Zaitsev's boundary condition in Riccati form

Premises and conventions

The metals are clean, with spin-singlet s-wave pairing in weak-coupling mean-field theory and no magnetic field. The pair potential Δ and all excitation energies are small compared with the Fermi energy. Inside each metal Δ varies slowly on the scale of the Fermi wavelength.

A trajectory is a straight line along the Fermi velocity, of magnitude v. The path length along it is s, and a prime means d/ds. The variable ω is a positive Matsubara energy (2n + 1)πk_BT, or its continuation to Re ω > 0. Real energies E are reached by ω → −iE + 0.

Matrices are listed by rows, τ₃ = diag(1, −1), and multiples of the unit matrix are written as scalars. [ , ] is the commutator and { , } the anticommutator.

A Bogoliubov–de Gennes wave is a plane wave on the Fermi surface times a slow envelope. At energy iω, with a factor i absorbed into the hole component, the envelope ψ = (ψ_e, ψ_h) obeys the Andreev equation

ħv ψ′ = −Hψ,   H = [[ω, Δ], [Δ*, −ω]].   (1)

The quasiclassical propagator g is the 2×2 matrix with eigenvalue +1 on the solution that decays ahead (s → +∞) and eigenvalue −1 on the solution that decays behind (s → −∞). Its element g_eh is the pair amplitude. At real energy, Re g_ee is the density of states on the trajectory in units of the normal-state value.

The interface is the plane x = 0, with side 1 at x < 0 and side 2 at x > 0. It is specular, spin-inactive and invariant under time reversal. Its reflection and transmission probabilities R and D are independent of energy, and R + D = 1. For a given parallel momentum each side has one incoming and one outgoing trajectory. These four legs are called 1in, 1out, 2in and 2out.

Problem 1. Riccati amplitudes

Write the solution that decays behind as a multiple of w(a) = (−a, 1), and the one that decays ahead as a multiple of u(b) = (1, b). Find g, the equations for a and b, and their bulk values. Show that |a| < 1 and |b| < 1.

Solution. The conditions gu = u and gw = −w fix

g = G(a, b) = [[1 − ab, 2a], [2b, ab − 1]]/(1 + ab),   G² = 1.   (2)

Let Ψ have the two solutions as columns, the one that decays ahead first. Then g = Ψτ₃Ψ⁻¹, and (1) gives the Eilenberger equation ħv g′ = −[H, g].

Differentiate a = −ψ_e/ψ_h and b = ψ_h/ψ_e with (1):

ħv a′ = Δ − 2ωa − Δ*a²,
ħv b′ = −Δ* + 2ωb + Δb².   (3)

For constant Δ the eigenvalues of H are ±Ω, with Ω = √(ω² + Δ*Δ) and Re Ω > 0. The eigenvector of +Ω decays ahead, that of −Ω behind. Hence

a = Δ/(ω + Ω),   b = Δ*/(ω + Ω),   g = H/Ω.   (4)

For the bound, put σ(ψ) = |ψ_e|² − |ψ_h|². Equation (1) gives ħv σ′ = −2(Re ω)ψ†ψ, so σ falls along s. A solution that vanishes far behind has σ < 0, hence |a| < 1. One that vanishes far ahead has σ > 0, hence |b| < 1.

So a is fixed by the part of the trajectory behind the point, and b by the part ahead. At the interface, a is known on the incoming legs and b on the outgoing legs. Lower-case letters denote these known values, capitals the unknown ones:

leg 1in (v_x > 0):   g(1in) = G(a₁, B₁)
leg 1out (v_x < 0):  g(1out) = G(A₁, b₁)
leg 2in (v_x < 0):   g(2in) = G(a₂, B₂)
leg 2out (v_x > 0):  g(2out) = G(A₂, b₂)

Problem 2. The outgoing amplitude

Find A₁ from the wave that decays away from the interface on the three legs other than 1out. Find A₂, B₁ and B₂ in the same way. Use the notation nᵢⱼ = 1 + aᵢbⱼ.

Solution. By the premises on the interface, one unitary scattering matrix acts on both components of ψ. Rephasing the four legs changes no ratio a or b and brings this matrix to real form. With r = √R and t = √D,

ψ(1out) = r ψ(1in) + t ψ(2in),
ψ(2out) = t ψ(1in) − r ψ(2in).   (5)

Decay on the incoming legs means ψ(1in) = c₁w(a₁) and ψ(2in) = c₂w(a₂). Decay on 2out means that ψ(2out) is a multiple of u(b₂), so its components obey ψ_h − b₂ψ_e = 0. The second line of (5) then gives

t c₁ n₁₂ − r c₂ n₂₂ = 0.

Take c₁ = r n₂₂ and c₂ = t n₁₂. The first line of (5) becomes

ψ(1out) = R n₂₂ w(a₁) + D n₁₂ w(a₂).

This is a multiple of w(A₁), with

A₁ = [R a₁(1 + a₂b₂) + D a₂(1 + a₁b₂)]/[R(1 + a₂b₂) + D(1 + a₁b₂)].   (6)

Here a₁ and a₂ belong to the two incoming legs, and b₂ to the outgoing leg on side 2.

For B₁, note that the matrix in (5) is its own inverse. Put ψ(1out) = c₁u(b₁) and ψ(2out) = c₂u(b₂), and require ψ(2in) to be a multiple of w(a₂). This gives c₁ = r n₂₂ and c₂ = t n₂₁. Exchange of the labels 1 and 2 supplies the other two amplitudes:

B₁ = (R n₂₂ b₁ + D n₂₁ b₂)/(R n₂₂ + D n₂₁),
A₂ = (R n₁₁ a₂ + D n₂₁ a₁)/(R n₁₁ + D n₂₁),
B₂ = (R n₁₁ b₂ + D n₁₂ b₁)/(R n₁₁ + D n₁₂).   (7)

Problem 3. Limits and bound

Separate from A₁ the linear mean Ra₁ + Da₂. Find A₁ for D = 0, for D = 1 and for a₁ = a₂. Show that |A₁| < 1 when the known amplitudes have modulus below 1.

Solution. With R + D = 1 the numerator of (6) is Ra₁ + Da₂ + a₁a₂b₂, and the denominator is 1 + b₂(Ra₂ + Da₁). Since 1 − R² − D² = 2RD,

a₁a₂ − (Ra₁ + Da₂)(Ra₂ + Da₁) = −RD(a₁ − a₂)².

Therefore

A₁ = Ra₁ + Da₂ − RD b₂(a₁ − a₂)²/[1 + b₂(Ra₂ + Da₁)].   (8)

For D = 0, A₁ = a₁: the amplitude follows the reflected trajectory. For D = 1, A₁ = a₂: it follows the transmitted trajectory. For a₁ = a₂, A₁ = a₁ at any D.

The matching (5) is unitary for each component, so the sum of σ over the outgoing legs equals the sum over the incoming legs. For the wave used to find A₁ the incoming sum is negative, and σ ≥ 0 on 2out. Thus σ < 0 on 1out, which means |A₁| < 1. The same argument bounds A₂, B₁ and B₂. All four propagators are therefore finite.

Problem 4. The four propagators as weighted means

Let Gᵢⱼ = G(aᵢ, bⱼ). Express the propagators on the four legs through G₁₁, G₂₂, G₁₂ and G₂₁.

Solution. At fixed b, both 1 + ab and the matrix (1 + ab)G(a, b) are of first degree in a. By (6), A₁ is a mean of a₁ and a₂ with weights that sum to 1. The same weights therefore apply to both quantities:

(1 + A₁b₁) g(1out) = (R n₂₂n₁₁ G₁₁ + D n₁₂n₂₁ G₂₁)/(R n₂₂ + D n₁₂),

1 + A₁b₁ = (R n₂₂n₁₁ + D n₁₂n₂₁)/(R n₂₂ + D n₁₂).

Divide the first line by the second, and define

κ = n₁₂n₂₁/(n₁₁n₂₂),   Λ = R + Dκ,   ρ = R/Λ,   δ = Dκ/Λ.

Then ρ + δ = 1. Neither κ nor Λ vanishes, because all amplitudes have modulus below 1. The same steps with (7) produce the same two weights on every leg:

g(1in) = ρG₁₁ + δG₁₂,
g(1out) = ρG₁₁ + δG₂₁,
g(2in) = ρG₂₂ + δG₂₁,
g(2out) = ρG₂₂ + δG₁₂.   (9)

The term with ρ is the propagator of the fully reflected trajectory. The term with δ is that of the fully transmitted one.

Problem 5. Reduction to two matrices

Put p = (G₁₁ + G₂₂)/2 and q = (G₂₂ − G₁₁)/2. Find p², q² and {p, q}. Express G₁₂ and G₂₁ through p and q.

Solution. From G₁₁² = G₂₂² = 1 follow {p, q} = 0 and p² + q² = 1. Multiplying out (2),

{G₁₁, G₂₂} = 2[(1 − a₁b₁)(1 − a₂b₂) + 2a₁b₂ + 2a₂b₁]/(n₁₁n₂₂).

The square bracket equals 2n₁₂n₂₁ − n₁₁n₂₂, so the anticommutator is 4κ − 2. With p² = (2 + {G₁₁, G₂₂})/4,

p² = κ,   q² = 1 − κ,   pq = −qp.   (10)

Now apply the matrix p + qp = p(1 − q) to the two eigenvectors of G₁₂.

The vector u = u(b₂) obeys G₂₂u = (p + q)u = u. Hence (1 − q)u = pu and p(1 − q)u = κu.

The vector w = w(a₁) obeys G₁₁w = (p − q)w = −w. Hence (1 − q)w = −pw and p(1 − q)w = −κw.

The two vectors are independent, since their determinant is n₁₂ ≠ 0. So p + qp = κG₁₂. Exchange of the labels reverses the sign of q, and

G₁₂ = (p + qp)/κ,   G₂₁ = (p − qp)/κ.   (11)

Problem 6. Zaitsev's conditions

On each side form the parts of g that are even and odd in v_x:

S₁ = [g(1in) + g(1out)]/2,   J₁ = [g(1in) − g(1out)]/2,
S₂ = [g(2out) + g(2in)]/2,   J₂ = [g(2out) − g(2in)]/2.

Put P = (S₁ + S₂)/2 and Q = (S₂ − S₁)/2. In these conventions Zaitsev's conditions for a specular, spin-inactive interface read

J₁ = J₂ = J,   J(RP² + Q²) = D QP.   (12)

Prove that the amplitudes (6) and (7) solve them.

Solution. In the odd parts the ρ terms of (9) cancel, leaving

J₁ = δ(G₁₂ − G₂₁)/2 = J₂.

This is the first condition. The even parts are

S₁ = ρG₁₁ + δ(G₁₂ + G₂₁)/2,   S₂ = ρG₂₂ + δ(G₁₂ + G₂₁)/2.

By (11), (G₁₂ + G₂₁)/2 = p/κ and (G₁₂ − G₂₁)/2 = qp/κ. Insert ρ = R/Λ and δ/κ = D/Λ, and use R + D = 1:

J = D qp/Λ,   P = p/Λ,   Q = R q/Λ.   (13)

With (10),

RP² + Q² = R[κ + R(1 − κ)]/Λ² = R(R + Dκ)/Λ² = R/Λ.

The left side of the second condition is thus RD qp/Λ². By (13) the right side D QP is also RD qp/Λ². Both conditions hold for every D from 0 to 1 and for all known amplitudes of modulus below 1.

The cubic matrix condition (12) is thereby solved by explicit formulas. Integrate (3) for a along the incoming legs and for b backwards along the outgoing legs. Apply (6) and (7) at the interface. Continue from A₁ and A₂ forwards, and from B₁ and B₂ backwards.

Problem 7. A model of the epitaxial Nb–Al bilayer

Side 1 is a clean film, −d < x < 0, standing for Al. Side 2 is a clean half-space standing for Nb. The model assumes:

(a) The pair potential is prescribed: zero in the film, and a real constant Δ > 0 in the half-space.
(b) The epitaxial interface conserves parallel momentum and has no barrier. The free surface x = −d reflects specularly.
(c) Both bands are parabolic, with equal Fermi wave number k_F and different masses, so that the Fermi velocities obey v₁ > v₂. The wave function and its normal derivative divided by the mass are continuous.
(d) Each encounter of a trajectory with the interface is a separate scattering event described by (6) and (7), so the fast phase k_F d does not enter.

Find R and D. Then find the propagator in the film for real ω > 0 and direction cosine μ = |v_x|/v₁.

Solution. Equal k_F gives equal μ on both sides. For a plane wave with reflection amplitude r₀, the two continuity conditions give v₁(1 − r₀) = v₂(1 + r₀). So, for every μ,

R = (v₁ − v₂)²/(v₁ + v₂)²,   D = 4v₁v₂/(v₁ + v₂)².   (14)

The half-space is uniform, and (4) gives a₂ = b₂ = α, with α = Δ/(ω + Ω).

In the film (3) reduces to ħv₁a′ = −2ωa. The path from the interface to the surface has length d/μ. Along it a is multiplied by exp(−χ), where

χ = ω/ε,   ε = ε₀μ,   ε₀ = ħv₁/(2d).

The free surface is the case D = 0 of Problem 3 and leaves a unchanged. By translation invariance along the interface, A₁ is the same at every encounter. Call the amplitude at the surface y. Then

A₁ = y exp(χ),   a₁ = y exp(−χ).

Insert these into (6), written as A₁[1 + α(Rα + Da₁)] = Ra₁ + Dα + α²a₁:

Dα(1 − y²) = y[(1 + Rα²) exp(χ) − (R + α²) exp(−χ)]
= y[D(1 − α²) cosh χ + (1 + R)(1 + α²) sinh χ].

Use (1 − α²)/(2α) = ω/Δ and (1 + α²)/(2α) = Ω/Δ. The result is (1 − y²)/(2y) = W, with

W = (ω/Δ) cosh χ + K(Ω/Δ) sinh χ,   K = (1 + R)/D.   (15)

The two roots for y have product −1. The bound |y| < 1 selects y = √(1 + W²) − W.

The amplitude b obeys the same equations along the reversed path, so B₁ = A₁, b₁ = a₁, and b = y at the surface. In the film a falls along s at the rate at which b grows, so ab = y² throughout. From (2),

g_ee = W/√(1 + W²) at every depth,   g_eh = 1/√(1 + W²) at the surface.   (16)

The interface enters through the single number K ≥ 1. Reflection raises K and W, and so lowers the pair amplitude at the surface.

Problem 8. Spectrum of the film

For 0 < E < Δ and 0 < D < 1, find the density of states ν(E, μ) and the edges of its lowest band.

Solution. Put E = Δ cos γ with 0 < γ < π/2, and φ = E/ε. Under ω → −iE, Ω becomes Δ sin γ and W becomes −iV, with

V = cos γ cos φ + K sin γ sin φ.

By (16), g_ee² = V²/(V² − 1). The sign is fixed by |y| ≤ 1, which gives Re g_ee = (1 − |y|⁴)/|1 + y²|² ≥ 0. Hence

ν = |V|/√(V² − 1) for |V| > 1,   ν = 0 for |V| < 1.   (17)

To locate V = 1, put X = tan(φ/2) and Y = tan(γ/2) = √[(Δ − E)/(Δ + E)]. Define η = (1 − √R)/(1 + √R), so that K = (η + 1/η)/2. Then

V − 1 = −2[X² − (η + 1/η)XY + Y²]/[(1 + X²)(1 + Y²)]
= −2(X − ηY)(X − Y/η)/[(1 + X²)(1 + Y²)].

As E runs from 0 to the smaller of Δ and πε, the ratio X/Y rises monotonically from 0 to ∞. The lowest band is the interval η < X/Y < 1/η. Its edges E₋ and E₊ solve

tan(E₋/2ε) = η √[(Δ − E₋)/(Δ + E₋)],
tan(E₊/2ε) = (1/η) √[(Δ − E₊)/(Δ + E₊)].   (18)

Below E₋ one has X < 1, so φ < π/2 and 0 < V < 1. Thus E₋ is the gap on the trajectory. For the interface (14), η = v₂/v₁.

As D → 1, η → 1 and the band shrinks to a single Andreev level E_A with φ = γ, that is, E_A = ε arccos(E_A/Δ). For D < 1 the edges lie on either side of it: E₋ < E_A < E₊.

Problem 9. Average over directions

Find the average of ν over the Fermi surface as E → 0.

Solution. Since Y < 1, (18) gives E₋ < 2ε₀μ arctan η. The gap closes as μ → 0, so grazing trajectories supply states at any low energy. On a spherical Fermi surface the average is an integral over μ. Change the variable to φ = E/(ε₀μ):

⟨ν⟩ = ∫₀¹ ν dμ = (E/ε₀) ∫ ν dφ/φ²,   with φ from E/ε₀ to ∞.

As E → 0 at fixed φ, V → K sin φ. The limiting function ν₀(φ) is even, has period π and vanishes near φ = 0, so the lower limit can be set to 0. The sum of 1/(φ + nπ)² over all integers n is 1/sin²φ. It folds the integral into that of ν₀/sin²φ from 0 to π/2.

With ξ = cot φ one has ν₀ = K/√(K² − 1 − ξ²), and the integral becomes

K ∫ dξ/√(K² − 1 − ξ²) = πK/2,   with ξ from 0 to √(K² − 1).

To leading order in E,

⟨ν⟩ = πKE/(2ε₀) = πK d E/(ħv₁).   (19)

The averaged density of states starts linearly. Its slope is K times the slope in the transparent limit D → 1.

Problem 10. Numbers for the Nb–Al model

Take the assumed parameters Δ = 1.5 meV and v₂ = 5.0 × 10⁵ m/s for the Nb side, and the assumed v₁ = 2.0 × 10⁶ m/s for the Al side. The results belong to this model and are not measured properties of the two metals. Let d = 100 nm and T = 4.2 K. Evaluate the amplitudes at the lowest Matsubara energy for μ = 1, and check (12). Then find the band edges and the slope (19).

Solution. Equation (14) gives R = 0.360 and D = 0.640. Hence K = 2.125 and η = 0.250. The energy scale of the film is ε₀ = 6.58 meV.

At ω = πk_BT = 1.14 meV the half-space supplies a₂ = b₂ = α = 0.497. With χ = 0.173, equation (15) gives W = 1.23 and y = 0.355.

The amplitude leaves the interface with A₁ = 0.4216 and returns with a₁ = 0.2984. In (8) the linear mean is 0.4254 and the nonlinear term is -0.0038; their sum restores A₁. The wave sent into the Nb side has A₂ = 0.3674, by (7), and B₂ = A₂.

Build the four propagators from (2). The eh elements of J₁ and J₂ are −0.1094 and −0.1094. The eh elements of J(RP² + Q²) and D QP are −0.04013 and −0.04013. Both conditions (12) are met.

The pair amplitude at the free surface is g_eh = 0.630. This is below the value 0.712 for the same film with D = 1, which in turn is below the bulk value Δ/Ω = 0.797.

The band edges (18), and the level E_A of the same film with D = 1, are in meV:

μ       ε       E₋       E_A      E₊
1       6.582   1.165   1.463   1.498
1/2     3.291   0.856   1.372   1.490
1/5     1.316   0.471   1.049   1.433
1/10    0.658   0.270   0.710   1.209

At normal incidence the velocity mismatch lowers the gap of the model Al film from 0.975 Δ to 0.776 Δ. By (19) it raises the low-energy slope of the averaged density of states from 0.239 to 0.507 per meV.

Equations (18) give the edges of the lowest band for every direction, and the plot shows them against μ for Δ = 1.5 meV, ε₀ = 6.58 meV and η = 0.250. Reflection at the interface broadens the single level E_A of the film with D = 1 into the band between E₋ and E₊, and so lowers the gap on every trajectory. All three energies fall to zero as μ → 0, which is why grazing trajectories supply the low-energy states counted in (19).

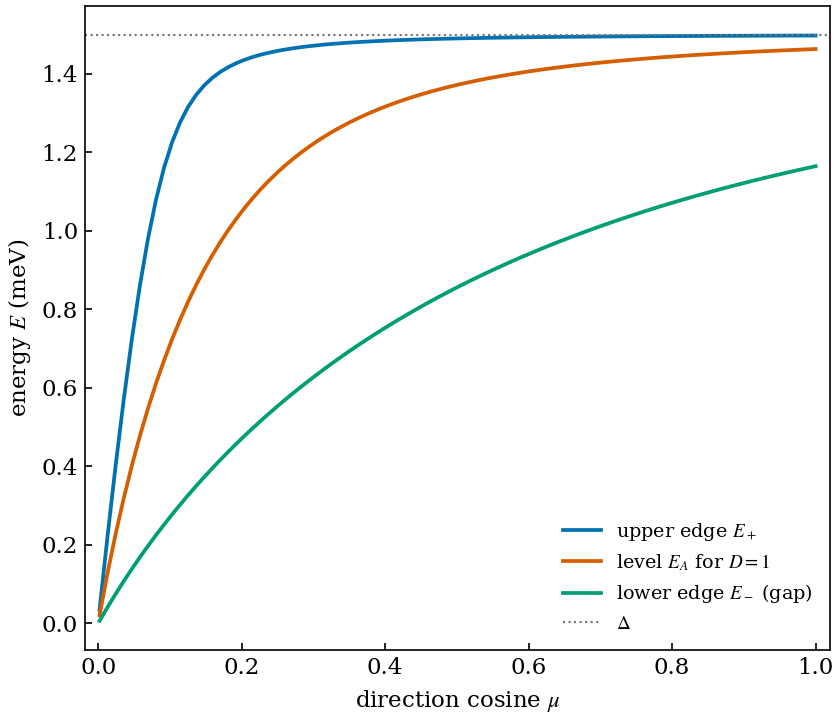

